\section{Opposite effects of CO pressure on carbonyl clusters}

Let a metal M form a mononuclear carbonyl $\mathrm{M(CO)}_n$ and a cluster $\mathrm{M}_m\mathrm{(CO)}_q$ with $m>1$, both gaseous. At fixed temperature, the effect of CO on the cluster depends on what is held constant:
\begin{itemize}
\item over pure solid metal, the ratio of cluster to mononuclear carbonyl varies as $p_{\mathrm{CO}}^{\,q-n}$;
\item at fixed pressure of the mononuclear carbonyl, the cluster pressure varies as $p_{\mathrm{CO}}^{\,q-mn}$.
\end{itemize}
For $\mathrm{Fe(CO)_5}$ and $\mathrm{Fe_3(CO)_{12}}$ the exponents are $+7$ and $-3$. More CO favours the cluster in the first case and suppresses it in the second.

\subsection{Premises and notation}

\begin{enumerate}
\item The temperature $T$ is uniform and fixed, and the reactions below reach equilibrium.
\item The gas is ideal. It may contain an inert carrier.
\item Solid metal, where present, is pure, and its chemical potential is taken as independent of pressure.
\item No carbonyl condenses.
\end{enumerate}

All partial pressures are equilibrium values. Divided by the standard pressure $p^\circ$, they are
\begin{equation}
x=\frac{p_{\mathrm{CO}}}{p^\circ},\qquad
y=\frac{p_1}{p^\circ},\qquad
z=\frac{p_c}{p^\circ},
\label{eq:xyz}
\end{equation}
where $p_1$ belongs to $\mathrm{M(CO)}_n$ and $p_c$ to $\mathrm{M}_m\mathrm{(CO)}_q$. The chemical potentials per mole are
\begin{equation}
\mu_{\mathrm{CO}}=\mu^\circ_{\mathrm{CO}}+RT\ln x,\quad
\mu_1=\mu^\circ_1+RT\ln y,\quad
\mu_c=\mu^\circ_c+RT\ln z .
\label{eq:mu}
\end{equation}

\subsection{Step 1: the equilibrium condition}

Consider a reaction with stoichiometric numbers $\nu_i$, positive for products. If it advances by $d\xi$ at fixed temperature and volume, with no exchange of matter, the Helmholtz energy changes by
\begin{equation}
dA=\sum_i\mu_i\,dn_i=\Big(\sum_i\nu_i\mu_i\Big)d\xi .
\label{eq:dA}
\end{equation}
At equilibrium $A$ is at a minimum. Since $d\xi$ can have either sign, the bracket must vanish. The condition also holds when a reservoir sets the CO pressure, because the test step can be made with the exchange stopped.

The gas-phase reaction between the two carbonyls is
\begin{equation}
m\,\mathrm{M(CO)}_n\rightleftharpoons \mathrm{M}_m\mathrm{(CO)}_q+(mn-q)\,\mathrm{CO}.
\label{eq:exchange}
\end{equation}
It conserves M, with $m$ atoms on each side, and CO, with $mn$ groups on each side. Its equilibrium condition is
\begin{equation}
m\mu_1=\mu_c+(mn-q)\mu_{\mathrm{CO}} .
\label{eq:balance}
\end{equation}

\subsection{Step 2: one metal activity for both carbonyls}

The gas defines a chemical potential of the metal, and from it an activity $a$ relative to the pure solid, whether or not solid is present:
\begin{equation}
\mu_{\mathrm M}=\mu_1-n\mu_{\mathrm{CO}}=\mu^\circ_{\mathrm M}+RT\ln a .
\label{eq:activity}
\end{equation}
Rearranging \eqref{eq:balance} gives
\begin{equation}
\mu_c=m(\mu_1-n\mu_{\mathrm{CO}})+q\mu_{\mathrm{CO}}
=m\mu_{\mathrm M}+q\mu_{\mathrm{CO}} .
\label{eq:cluster}
\end{equation}
Define the standard Gibbs energies of forming each carbonyl from solid metal and CO, and the matching equilibrium constants:
\begin{align}
\Delta G_1&=\mu^\circ_1-\mu^\circ_{\mathrm M}-n\mu^\circ_{\mathrm{CO}},
&K_1&=e^{-\Delta G_1/RT},\label{eq:K1}\\
\Delta G_c&=\mu^\circ_c-m\mu^\circ_{\mathrm M}-q\mu^\circ_{\mathrm{CO}},
&K_c&=e^{-\Delta G_c/RT}.\label{eq:Kc}
\end{align}
Inserting \eqref{eq:mu} into \eqref{eq:activity} and \eqref{eq:cluster}, and exponentiating, gives
\begin{equation}
y=K_1\,a\,x^n,\qquad z=K_c\,a^m x^q .
\label{eq:master}
\end{equation}
Both pressure laws follow from this pair. They differ in what happens to $a$ when $x$ changes.

\subsection{Step 3: over pure solid metal}

Equilibrium with the pure solid requires $\mu_{\mathrm M}=\mu^\circ_{\mathrm M}$, so $a=1$. At fixed $T$, the CO pressure then determines both carbonyl pressures. Division of the two relations in \eqref{eq:master} gives
\begin{equation}
\boxed{\;\frac{p_c}{p_1}=\frac{z}{y}=\frac{K_c}{K_1}
\left(\frac{p_{\mathrm{CO}}}{p^\circ}\right)^{q-n}\;}
\qquad(a=1).
\label{eq:solid}
\end{equation}
The solid supplies the metal atoms. Making one cluster molecule consumes $q$ molecules of CO, and making one mononuclear molecule consumes $n$. The difference is the exponent.

\subsection{Step 4: at fixed mononuclear pressure}

Now let $p_1$ be held constant in a gas without solid metal. The first relation in \eqref{eq:master} gives
\begin{equation}
a=\frac{y}{K_1x^n}.
\label{eq:afixed}
\end{equation}
The metal activity therefore falls as CO is added. Substitution into the second relation gives
\begin{equation}
\boxed{\;\frac{p_c}{p^\circ}=\frac{K_c}{K_1^m}
\left(\frac{p_1}{p^\circ}\right)^m
\left(\frac{p_{\mathrm{CO}}}{p^\circ}\right)^{q-mn}\;}
\qquad(p_1\ \text{fixed}).
\label{eq:fixed}
\end{equation}
Since $p_1$ is constant, the ratio $p_c/p_1$ has this same exponent, so the two cases can be compared directly.

\subsection{Step 5: why the signs differ}

For any $a$, \eqref{eq:master} gives
\begin{equation}
\frac{z}{y}=\frac{K_c}{K_1}\,a^{m-1}x^{q-n}.
\label{eq:ratio}
\end{equation}
Over the solid, $a^{m-1}$ is constant. At fixed $p_1$ it contributes a factor proportional to $x^{-n(m-1)}$, which changes the exponent from $q-n$ to $q-mn$. The ratio rises with CO in the first case and falls in the second when
\begin{equation}
n<q<mn .
\label{eq:condition}
\end{equation}
The left inequality says that a cluster molecule holds more CO than a mononuclear molecule. The right one says that it holds less CO per metal atom. For the iron pair, $n=5$, $m=3$ and $q=12$, so \eqref{eq:condition} reads $5<12<15$ and is satisfied.

\subsection{Step 6: where the two laws meet}

Depositing metal by $\mathrm{M(CO)}_n\to\mathrm{M(s)}+n\,\mathrm{CO}$ changes the Gibbs energy per mole by
\begin{equation}
\mu^\circ_{\mathrm M}+n\mu_{\mathrm{CO}}-\mu_1=-RT\ln a .
\label{eq:deposit}
\end{equation}
For $a<1$ this is positive, and the gas has no tendency to deposit metal. At fixed $p_1$, the limit $a=1$ is reached at the CO pressure
\begin{equation}
p_{\mathrm{CO}}^{\mathrm{sat}}=p^\circ
\left(\frac{p_1}{K_1p^\circ}\right)^{1/n}.
\label{eq:sat}
\end{equation}
Below this pressure, deposition lowers the Gibbs energy. At it, the cluster pressure from \eqref{eq:fixed} equals the value over solid metal. If $q<mn$, \eqref{eq:fixed} falls as CO rises, so within the range $a\le1$ the cluster pressure is highest at the deposition limit.

\subsection{Step 7: a fixed amount of metal in the gas}

A closed section of line can fix the total metal content instead of $p_1$. Suppose the two carbonyls are the only metal-bearing species and no solid is present. At fixed $T$ and volume, $y+mz$ is then constant, so $dy=-m\,dz$ and
\begin{equation}
d\ln y=-\frac{mz}{y}\,d\ln z .
\label{eq:inventory}
\end{equation}
The logarithm of \eqref{eq:fixed}, with $y$ now free to vary, gives $d\ln z=m\,d\ln y+(q-mn)\,d\ln x$. Eliminating $d\ln y$ yields
\begin{equation}
\frac{d\ln z}{d\ln x}=\frac{q-mn}{1+m^2z/y}.
\label{eq:slope}
\end{equation}
The denominator is positive, so the sign is that of the fixed-$p_1$ law. The slope is smaller in magnitude because cluster that breaks up raises $p_1$. In the limit $z/y\to0$ the exponent $q-mn$ is recovered.

\subsection{Numerical illustration: an iron carbonyl precursor line}

Take a line at 350 K with $p^\circ$ = 100 kPa. The model uses assumed standard Gibbs energies at this temperature: $\Delta G_1$ = 25 kJ/mol for $\mathrm{Fe(CO)_5}$ and $\Delta G_c$ = 80 kJ/mol for $\mathrm{Fe_3(CO)_{12}}$, each per mole of carbonyl formed from solid iron and CO. Equations \eqref{eq:K1} and \eqref{eq:Kc} then give $K_1$ = 1.86 × 10⁻⁴ and $K_c$ = 1.15 × 10⁻¹².

Compare two sections of the line. Section A contains pure solid iron in equilibrium with the gas. Section B contains no solid iron, and its $\mathrm{Fe(CO)_5}$ pressure is held at 10 Pa. In both, the CO pressure is doubled from 120 kPa to 240 kPa.

For section B, \eqref{eq:sat} places the deposition limit at 88.3 kPa of CO. Both chosen pressures lie above it. The iron activity is 0.216 at the lower CO pressure and 0.00676 at the higher one, so iron does not deposit.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & CO at 120 kPa & CO at 240 kPa\\
\hline
A: $p_1$ (Pa) & 46.2 & 1480\\
A: $p_c$ (Pa) & 1.03 × 10⁻⁶ & 0.00420\\
A: $p_c/p_1$ & 2.22 × 10⁻⁸ & 2.84 × 10⁻⁶\\
B: $p_1$ (Pa) & 10 & 10\\
B: $p_c$ (Pa) & 1.04 × 10⁻⁸ & 1.30 × 10⁻⁹\\
B: $p_c/p_1$ & 1.04 × 10⁻⁹ & 1.30 × 10⁻¹⁰\\
\hline
\end{tabular}
\end{center}

In section A, the ratio of cluster to mononuclear carbonyl rises by $2^7$, a factor of 128. In section B, the cluster pressure falls by $2^3$, a factor of 8. The absolute pressures depend on the assumed Gibbs energies. The two factors do not, because $K_1$ and $K_c$ cancel when the same section is compared at two CO pressures.

Section A and section B respond oppositely to CO: the ratio $p_c/p_1$ rises with CO pressure over solid iron and falls at fixed $p_1$, as plotted here for 350 K, the assumed Gibbs energies and $p_1$ = 10 Pa in section B. The two curves cross at the deposition limit of section B, 88.3 kPa. To the left of it, the curve for B applies only as long as no iron deposits.

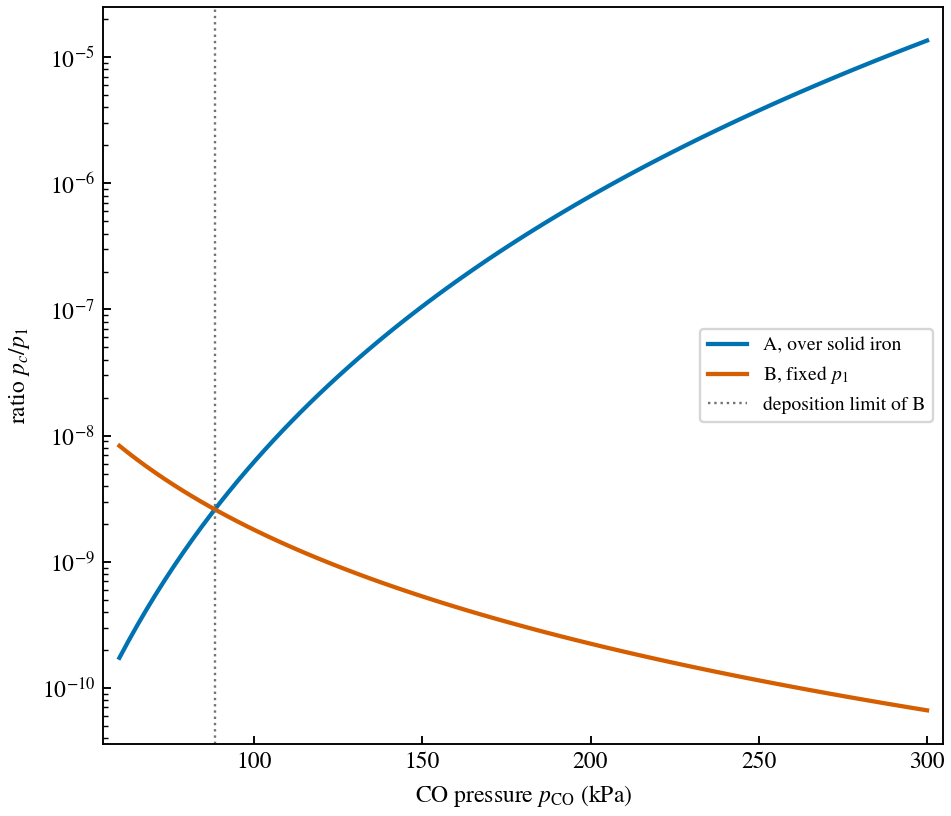

